Dear colleague,

The core-shell formula that turns the radius of a Si nanocrystal in SiO$_2$ into a confinement energy assumes that silicon changes into oxide at a single radius. In this letter I drop that one assumption and spread the change over a layer of finite thickness. If the barrier and the mass follow the same profile, and the radius is taken at the mean position of the interface, there is no shift linear in the thickness. The first correction is quadratic and depends on the profile through its variance. For the model crystal specified below, with a radius of 1.5 nm and an assumed layer thickness of 0.2 nm, this correction raises the lowest electron level by 26.1 meV from 397 meV. Solving the same layered model without expansion gives a rise of 19.5 meV.

\paragraph{The model.}
I take one electron in a single isotropic, parabolic band, with an envelope function governed by
\begin{equation}\label{H}
H=-\frac{\hbar^2}{2}\,\nabla\cdot\frac{1}{m(r)}\nabla+V(r).
\end{equation}
The ordering of the factors in the kinetic term is a premise, and I keep it throughout. Energies are measured from the band edge of the core. In the core $V=0$ and $m=m_{\rm in}$; in the oxide, which extends to infinity, $V=V_0$ and $m=m_{\rm out}$. Both masses are positive and independent of energy, and I write $\beta=m_{\rm in}/m_{\rm out}$ and $\Delta m=m_{\rm out}-m_{\rm in}$.

The state considered is the lowest $s$ state, with a real envelope $\psi(r)$ and $0<E<V_0$. With a prime for $d/dr$ and with $J=\psi'/m$, the Schr\"odinger equation becomes the pair
\begin{equation}\label{pair}
\psi'=mJ,\qquad (r^2J)'=\frac{2}{\hbar^2}\,r^2\,(V-E)\,\psi .
\end{equation}
The right-hand sides are bounded, so $\psi$ and $J$ are continuous, even where $m$ and $V$ jump. These are the BenDaniel-Duke matching conditions.

\paragraph{The abrupt interface.}
Let both $m$ and $V$ jump at $r=R$. I call these step profiles $m_{\rm st}$ and $V_{\rm st}$, and their solution $\psi_0$, $J_0$, $E_0$. The function $r\psi_0$ is proportional to $\sin kr$ inside and to $e^{-\kappa r}$ outside, where
\begin{equation}
k=\frac{\sqrt{2m_{\rm in}E_0}}{\hbar},\qquad
\kappa=\frac{\sqrt{2m_{\rm out}(V_0-E_0)}}{\hbar}.
\end{equation}
At the interface $\psi_0'/\psi_0$ equals $k\cot kR-1/R$ on the inner side and $-\kappa-1/R$ on the outer side. Dividing each by its mass and equating the two gives
\begin{equation}\label{match}
kR\cot kR=1-\beta\,(1+\kappa R).
\end{equation}
The level reaches the top of the barrier when $\kappa=0$, so the binding threshold is the root in $0<x<\pi$ of
\begin{equation}\label{thr}
x\cot x=1-\beta,\qquad x=\frac{R\sqrt{2m_{\rm in}V_0}}{\hbar}.
\end{equation}
For a high barrier, meaning $\kappa R\gg1$ and $\beta\kappa R\gg1$, put $kR=\pi-\epsilon$. To leading order the two sides of Eq.~\eqref{match} are $-\pi/\epsilon$ and $-\beta\kappa R$, so $\epsilon=\pi/(\beta\kappa R)$. The level is then that of a hard-walled sphere with a larger radius:
\begin{equation}\label{Reff}
E_0\simeq\frac{\hbar^2\pi^2}{2m_{\rm in}R_{\rm eff}^2},\qquad
R_{\rm eff}=R+\frac{m_{\rm out}}{m_{\rm in}\kappa}.
\end{equation}

The correction will be expressed through the interface values $\psi_R=\psi_0(R)$ and $J_R=J_0(R)$. I normalise by $\int_0^\infty r^2\psi_0^2\,dr=1$. Integrating the squared sine and the squared exponential gives the radial probability density at the interface,
\begin{equation}\label{P}
P=R^2\psi_R^2=\sin^2kR\left[\frac R2-\frac{\sin2kR}{4k}+\frac{\sin^2kR}{2\kappa}\right]^{-1}.
\end{equation}
The outer solution fixes $J_R$, and with it an energy $U$ that measures the mass mismatch:
\begin{equation}\label{U}
J_R=-\frac{q\,\psi_R}{m_{\rm out}},\qquad q=\kappa+\frac1R,\qquad
U=(1-\beta)\,\frac{\hbar^2q^2}{2m_{\rm out}}.
\end{equation}
With these definitions $\tfrac12\hbar^2\Delta m\,R^2J_R^2=PU$.

\paragraph{Where abruptness enters.}
The continuity of $\psi$ and $J$ followed from Eq.~\eqref{pair} for any bounded profile, so it survives grading. Abruptness entered when I used the sine and the exponential up to one and the same radius and equated their values there. With a layer of thickness $w$ between core and oxide, neither function solves Eq.~\eqref{pair} inside the layer, and $\psi$ and $J$ have to be carried across it by integration. The abrupt solution also changes over that interval. The shift of the level comes from the difference between the two changes, and the next step isolates that difference.

\paragraph{An identity for the shift.}
Let $\psi$, $J$, $E$ belong to the graded profiles, and write $\delta V=V-V_{\rm st}$, $\delta m=m-m_{\rm st}$ and $\delta E=E-E_0$. Both $\delta V$ and $\delta m$ vanish outside the layer, which contains $R$ and excludes the origin. Form $W=r^2(\psi_0J-\psi J_0)$ and differentiate it, using Eq.~\eqref{pair} for each solution:
\begin{equation}
W'=r^2\left[\frac{2}{\hbar^2}(\delta V-\delta E)\,\psi\psi_0-\delta m\,JJ_0\right].
\end{equation}
The function $W$ is continuous and vanishes at the origin and at infinity. The integral of $W'$ is therefore zero, and
\begin{equation}\label{id}
\delta E\int_0^\infty r^2\psi\psi_0\,dr=
\int_{\rm layer}r^2\left[\delta V\,\psi\psi_0-\frac{\hbar^2}{2}\,\delta m\,JJ_0\right]dr .
\end{equation}
No expansion has been made so far.

Now compress a profile of fixed shape towards $R$, so that $w$ becomes small. The coefficients in Eq.~\eqref{pair} differ from those of the step by bounded amounts on an interval of length $w$. Hence $\psi$, $J$ and $E$ differ from $\psi_0$, $J_0$ and $E_0$ by terms of order $w$ at most, and with $\psi$ normalised like $\psi_0$ the overlap on the left of Eq.~\eqref{id} is $1+O(w)$.

The slope $\psi'=mJ$ does not share this property: inside the layer it differs from $\psi_0'$ by a finite amount, however thin the layer is. This is the reason for working with $J$. The expectation value of the change of $H$ in the state $\psi_0$ would contain $\psi_0'^2\,\delta(1/m)=-(m_{\rm st}/m)\,\delta m\,J_0^2$. That differs from the mass term of Eq.~\eqref{id} by the factor $m_{\rm st}/m$, which does not tend to 1 as the layer shrinks.

\paragraph{The linear term.}
Write the profiles as
\begin{equation}
V=V_0\,f_V(r),\qquad m=m_{\rm in}+\Delta m\,f_m(r),
\end{equation}
where each $f$ rises monotonically from 0 to 1 across the layer. Each derivative $f'$ is then a probability density for the position of the interface, with delta functions where $f$ jumps. Let the two mean positions be $R+d_V$ and $R+d_m$. If $\theta$ is the unit step at $R$, an integration by parts gives $\int(f_V-\theta)\,dr=-d_V$, and likewise for the mass. To first order I may replace $r$, $\psi\psi_0$ and $JJ_0$ in Eq.~\eqref{id} by $R$, $\psi_R^2$ and $J_R^2$, with the result
\begin{equation}\label{lin}
\delta E=P\,(U d_m-V_0\,d_V)+O(w^2).
\end{equation}
Moving an abrupt interface outwards by $d$ is the special case $d_V=d_m=d$, so that
\begin{equation}\label{slope}
\frac{dE_0}{dR}=-P\,(V_0-U).
\end{equation}

From here on I assume that barrier and mass are both linear in one local oxide fraction, $f_V=f_m=f(r)$. The linear term is then the effect of displacing the interface, and it disappears if the radius is defined as the mean position. I adopt that definition, and introduce the variance with it:
\begin{equation}\label{mom}
R=\int r f'\,dr,\qquad \sigma^2=\int(r-R)^2f'\,dr .
\end{equation}
A linear ramp of thickness $w$ has $\sigma^2=w^2/12$. A uniform shell with $f=1/2$ has half of the weight of $f'$ at each face, so $\sigma^2=w^2/4$.

\paragraph{The quadratic term.}
With $h=f-\theta$ we have $\delta V=V_0h$ and $\delta m=\Delta m\,h$. The right-hand side of Eq.~\eqref{id} becomes $\int hG\,dr$, where
\begin{equation}
G=r^2\left[V_0\,\psi\psi_0-\frac{\hbar^2}{2}\,\Delta m\,JJ_0\right].
\end{equation}
Integration by parts and Eq.~\eqref{mom} give the first two moments of $h$:
\begin{equation}\label{hm}
\int h\,dr=0,\qquad \int(r-R)\,h\,dr=-\frac{\sigma^2}{2}.
\end{equation}
The function $G$ is continuous, and its value at $R$ drops out because the first of these integrals is zero. What we need is its slope, which follows from Eq.~\eqref{pair}:
\begin{equation}
\begin{split}
G'={}&2rV_0\,\psi\psi_0+\hbar^2\Delta m\,r\,JJ_0
+r^2V_0\,(mJ\psi_0+m_{\rm st}J_0\psi)\\
&-r^2\Delta m\,\bigl[(V-E)\,\psi J_0+(V_{\rm st}-E_0)\,\psi_0J\bigr].
\end{split}
\end{equation}
To leading order I again insert the interface values and put $E=E_0$. The profiles then occur in the combinations $V_0m-\Delta m\,V$ and $V_0m_{\rm st}-\Delta m\,V_{\rm st}$. Both equal $m_{\rm in}V_0$ at every point, since the terms in $f$ or $\theta$ cancel. The slope is therefore constant across the layer, up to terms of order $w$:
\begin{equation}
G'=2RV_0\psi_R^2+\hbar^2\Delta m\,RJ_R^2
+2R^2\psi_RJ_R\,(m_{\rm in}V_0+\Delta m\,E_0)+O(w).
\end{equation}
By Eqs.~\eqref{P} and \eqref{U} this equals $-2PB$, with
\begin{equation}\label{B}
B=q\,\bigl[\beta V_0+(1-\beta)E_0\bigr]-\frac{V_0+U}{R}.
\end{equation}
Multiplying by the second integral in Eq.~\eqref{hm} gives the first correction to the abrupt model:
\begin{equation}\label{main}
\delta E=\delta E_2+O(w^3),\qquad \delta E_2=\sigma^2PB .
\end{equation}
Both $P$ and $B$ are known once you have solved Eq.~\eqref{match}. Two profiles with the same mean and the same variance give the same level to this order.

For equal masses the origin of the sign can be read off. There $U=0$ and $B=\kappa V_0$, so $\delta E_2=\sigma^2P\kappa V_0$ is positive. Grading adds barrier just inside $R$ and removes the same amount just outside, and the radial probability density, whose slope at $R$ is $-2\kappa P$, is larger on the inner side.

\paragraph{The correction as a change of radius.}
Provided $V_0\ne U$, Eq.~\eqref{slope} converts the shift into the change of radius that would produce it in the abrupt model:
\begin{equation}\label{dR}
\delta R=-\frac{\sigma^2B}{V_0-U}.
\end{equation}
For a large crystal at fixed $V_0$, the ratio $E_0/V_0$ tends to zero, and both $\kappa$ and $q$ tend to $\kappa_0=\sqrt{2m_{\rm out}V_0}/\hbar$. Then $U\to(1-\beta)V_0$ and $B\to\beta\kappa_0V_0$, so $\delta R\to-\kappa_0\sigma^2$. The effective radius of Eq.~\eqref{Reff} becomes
\begin{equation}\label{Rnew}
R_{\rm eff}=R+\frac{m_{\rm out}}{m_{\rm in}\kappa_0}-\kappa_0\sigma^2 .
\end{equation}
Penetration into the oxide enlarges the effective sphere, and grading takes part of that gain back. The ratio of the third term to the second is
\begin{equation}\label{eta}
\eta=\beta\kappa_0^2\sigma^2=\frac{2m_{\rm in}V_0\sigma^2}{\hbar^2},
\end{equation}
which contains neither the radius nor the oxide mass. Making the crystal larger thus leaves grading at a fixed fraction of the penetration effect.

\paragraph{A layer that can be solved without expansion.}
To measure the remainder in Eq.~\eqref{main}, take a uniform shell $a<r<b$, with $w=b-a$, mass $m_s$ and potential $V_s>E$. Now evaluate $k$ and $\kappa$ at the energy $E$, and put $p=\sqrt{2m_s(V_s-E)}/\hbar$. Let $y$ be the logarithmic derivative of $r\psi$ within the shell. Continuity of $J/\psi$ at the two faces requires
\begin{equation}
\begin{split}
y_a&=\frac{m_s}{m_{\rm in}}\left(k\cot ka-\frac1a\right)+\frac1a,\\
y_b&=-\frac{m_s}{m_{\rm out}}\left(\kappa+\frac1b\right)+\frac1b .
\end{split}
\end{equation}
In the shell $r\psi$ is proportional to $\cosh p(r-a)+(y_a/p)\sinh p(r-a)$. Setting its logarithmic derivative at $b$ equal to $y_b$ gives
\begin{equation}\label{shell}
y_a-y_b+\left(p-\frac{y_ay_b}{p}\right)\tanh pw=0 .
\end{equation}
I call the lowest root of this equation, minus $E_0$, the full shift $\delta E_s$. Unless stated otherwise the shell has $f=1/2$, that is, $V_s=V_0/2$ and $m_s=(m_{\rm in}+m_{\rm out})/2$, with faces at $R\mp w/2$.

\paragraph{The size for a Si crystal in oxide.}
I take the barrier $V_0=3.1$ eV and the radius $R=1.5$ nm. The masses $m_{\rm in}=0.3\,m_e$ and $m_{\rm out}=0.5\,m_e$, with $m_e$ the free electron mass, are assumed round values, as are all layer thicknesses. The numbers that follow therefore belong to this model of the nanocrystal. Equation~\eqref{thr} puts the threshold at a radius of 0.256 nm, so the state is bound. Equation~\eqref{match} gives $E_0=397$ meV and $\kappa=5.96$ nm$^{-1}$. From these follow $P=0.251$ nm$^{-1}$, $U=1.34$ eV and $B=10.4$ eV/nm.

A shell with $w=0.2$ nm has $\sigma=0.10$ nm, the same as a linear ramp 0.35 nm thick. For either profile
\begin{equation}
\delta E_2=26.1\ \mathrm{meV},
\end{equation}
which is 6.6\% of the confinement energy. The equivalent change of radius from Eq.~\eqref{dR} is $-0.059$ nm, while the large-crystal form $-\kappa_0\sigma^2$ gives $-0.064$ nm. The ratio in Eq.~\eqref{eta} is $\eta=0.24$.

The first table compares the quadratic term with the full shift at this radius, for the assumed thicknesses 0.05, 0.10, 0.20 and 0.30 nm.
\begin{center}
\begin{tabular}{cccc}
$w$ (nm) & $\delta E_2$ (meV) & $\delta E_s$ (meV) & $\delta E_s/\delta E_2$\\ \hline
0.05 & 1.63 & 1.51 & 0.93\\
0.10 & 6.52 & 5.61 & 0.86\\
0.20 & 26.1 & 19.5 & 0.75\\
0.30 & 58.7 & 38.9 & 0.66
\end{tabular}
\end{center}
The quadratic term overestimates the shift in every row. Between the second row and the first the thickness is halved, and the departure of the ratio from 1 is roughly halved too, as a remainder of order $w^3$ requires. For a very thin shell, $\kappa_0w=0.01$, the ratio is 0.998. An asymmetric shell of that thickness, with $f=1/4$, faces at $R-3w/4$ and $R+w/4$, and $\sigma^2=3w^2/16$, gives 0.999. Both shapes thus approach Eq.~\eqref{main}.

The gap between the quadratic term and the full shift closes for a thin shell and widens steadily as the shell thickens, with $\delta E_2$ always the larger. The figure shows both against $w$ for the shell with $f=1/2$, at fixed $R=1.5$ nm, $V_0=3.1$ eV, $m_{\rm in}=0.3\,m_e$ and $m_{\rm out}=0.5\,m_e$. At the marked thickness of 0.2 nm the full shift is 75\% of the quadratic term.

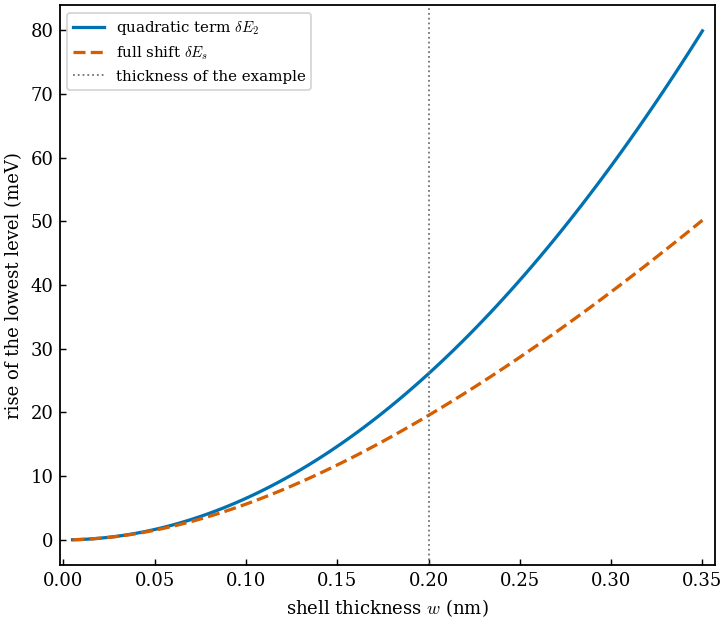

The second table keeps $w=0.2$ nm and varies the radius.
\begin{center}
\begin{tabular}{ccccc}
$R$ (nm) & $E_0$ (meV) & $\delta E_2$ (meV) & $\delta E_s$ (meV) & $\delta E_s/E_0$ (\%)\\ \hline
1.0 & 759 & 62.9 & 47.5 & 6.3\\
1.5 & 397 & 26.1 & 19.5 & 4.9\\
3.0 & 117 & 4.46 & 3.28 & 2.8
\end{tabular}
\end{center}
Over this range the shift falls with increasing radius, both in itself and as a fraction of $E_0$.

The mass mismatch supplies a scale for comparison. At $R=1.5$ nm, setting $m_{\rm out}=m_{\rm in}$ in Eq.~\eqref{match} gives 430 meV, so the heavier oxide mass lowers the abrupt level by 33.3 meV. The full shift caused by the 0.2 nm shell cancels more than half of this lowering.

\paragraph{Consequences for your analysis.}
First, the definition of the radius matters at the same order as the correction. If you obtain a radius $R_v$ from the amount of core material, then
\begin{equation}
R_v^3=3\int_0^\infty(1-f)\,r^2dr=\int r^3f'\,dr=R^3+3R\sigma^2+O(w^3),
\end{equation}
so $R_v=R+\sigma^2/R$ to second order. By Eq.~\eqref{slope}, the shift relative to an abrupt sphere of radius $R_v$ exceeds $\delta E_2$ by $\sigma^2P(V_0-U)/R$. In the example this adds 2.9 meV.

Second, grading can be mistaken for a different oxide mass. By Eq.~\eqref{Rnew}, the level of a large crystal has a term in $R^{-2}$ that fixes $m_{\rm in}$, and a term in $R^{-3}$ that fixes the combination $m_{\rm out}/(m_{\rm in}\kappa_0)-\kappa_0\sigma^2$. These two terms cannot separate $m_{\rm out}$ from $\sigma$. Suppose you were given the level of the layered example and fitted it with Eq.~\eqref{match}, knowing $R$, $V_0$ and $m_{\rm in}$. You would find $m_{\rm out}=0.37\,m_e$ in place of the $0.5\,m_e$ that went in.

Third, the absence of a linear term rests on barrier and mass having the same mean position. If the mass step lies outside the potential step by an assumed $d_m=0.05$ nm, with $d_V=0$, Eq.~\eqref{lin} gives a rise of 16.8 meV. Equation~\eqref{shell} with $a=R$, $b=R+d_m$, $m_s=m_{\rm in}$ and $V_s=V_0$ gives 13.0 meV for the same case, within a factor of two of the full shift from the 0.2 nm shell. For a thin layer under the Hamiltonian \eqref{H}, you should therefore start from Eq.~\eqref{lin} when the two mean positions differ, and from Eq.~\eqref{main} when barrier and mass share one profile.

With best regards